# Loop radius from the convergence of a far-field series

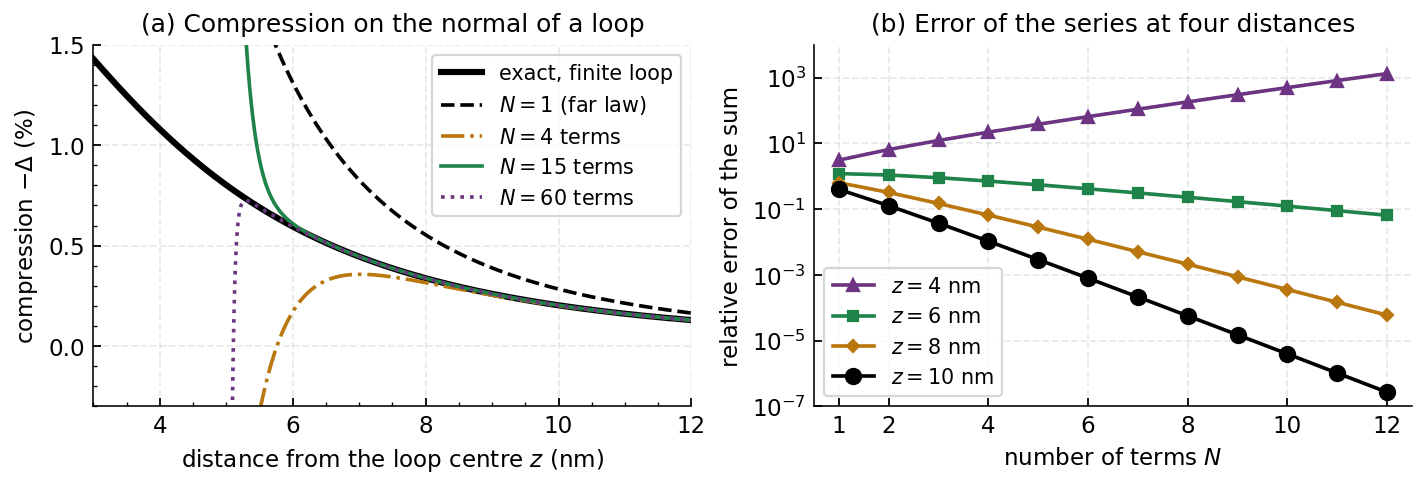

A small platelet of extra atoms in a crystal, bounded by a circular dislocation loop, compresses the material along its normal. The example is calculated for an infinite, isotropic elastic solid with silicon-like constants; real silicon is anisotropic, which changes the strain considerably. At distance $z$ from the loop centre the compression is proportional to $(z^2+R^2)^{-3/2}$, where $R$ is the loop radius. Expanding this in powers of $R^2/z^2$ gives a far law, $1/z^3$, followed by corrections of alternating sign. The radius can be recovered from the way this series succeeds or fails.

**Bracketing the radius.** In panel (b), one set of points climbs as terms are added, while the other three descend. The series converges for $z>R$ and diverges for $z<R$, so $R$ lies between the distance of the climbing set and that of the slowest descending set.

Panel (a) narrows the interval. The dotted 60-term curve follows the exact one inward much further than the 15-term curve does, then breaks away steeply. With more terms, the point of departure moves towards $R$ from above.

**Using the slope.** For large $N$, the relative error $e_N$ of the sum of $N$ terms varies as $\sqrt N\,(R/z)^{2N}$. Comparing $N=4$ with $N=12$ removes the unknown prefactor:

$$
R\approx z\left(\frac{e_{12}}{\sqrt3\,e_4}\right)^{1/16}.
$$

On the black line, $z=10$ nm, the errors are about $10^{-2}$ and $3\times10^{-7}$, which gives $R\approx5.0$ nm. The sixteenth root makes the estimate forgiving: misreading one error by a factor of two shifts $R$ by only about 4 %. The purple line can be used in the same way. Its two readings, inserted with its own $z$, return nearly the same radius, although every sum on that line is useless as an approximation to the strain. Divergence carries the length scale as clearly as convergence does.

**Origin of the limit.** The thick curve in panel (a) passes through $z=R$ without a kink or a peak. The obstacle lies off the real axis: $z^2+R^2$ vanishes at $z=\pm iR$, and a series in inverse powers of $z$ converges only outside the circle through these points. The alternating signs reflect this position, since the singularity sits at negative $z^2$. They also explain why the truncated curves in panel (a) break away upwards for odd $N$ and downwards for even $N$.

In real space, the same length is the distance from the centre to the dislocation line, where the elastic field is singular. An expansion about the centre therefore registers the rim even along the normal, where the field itself stays smooth.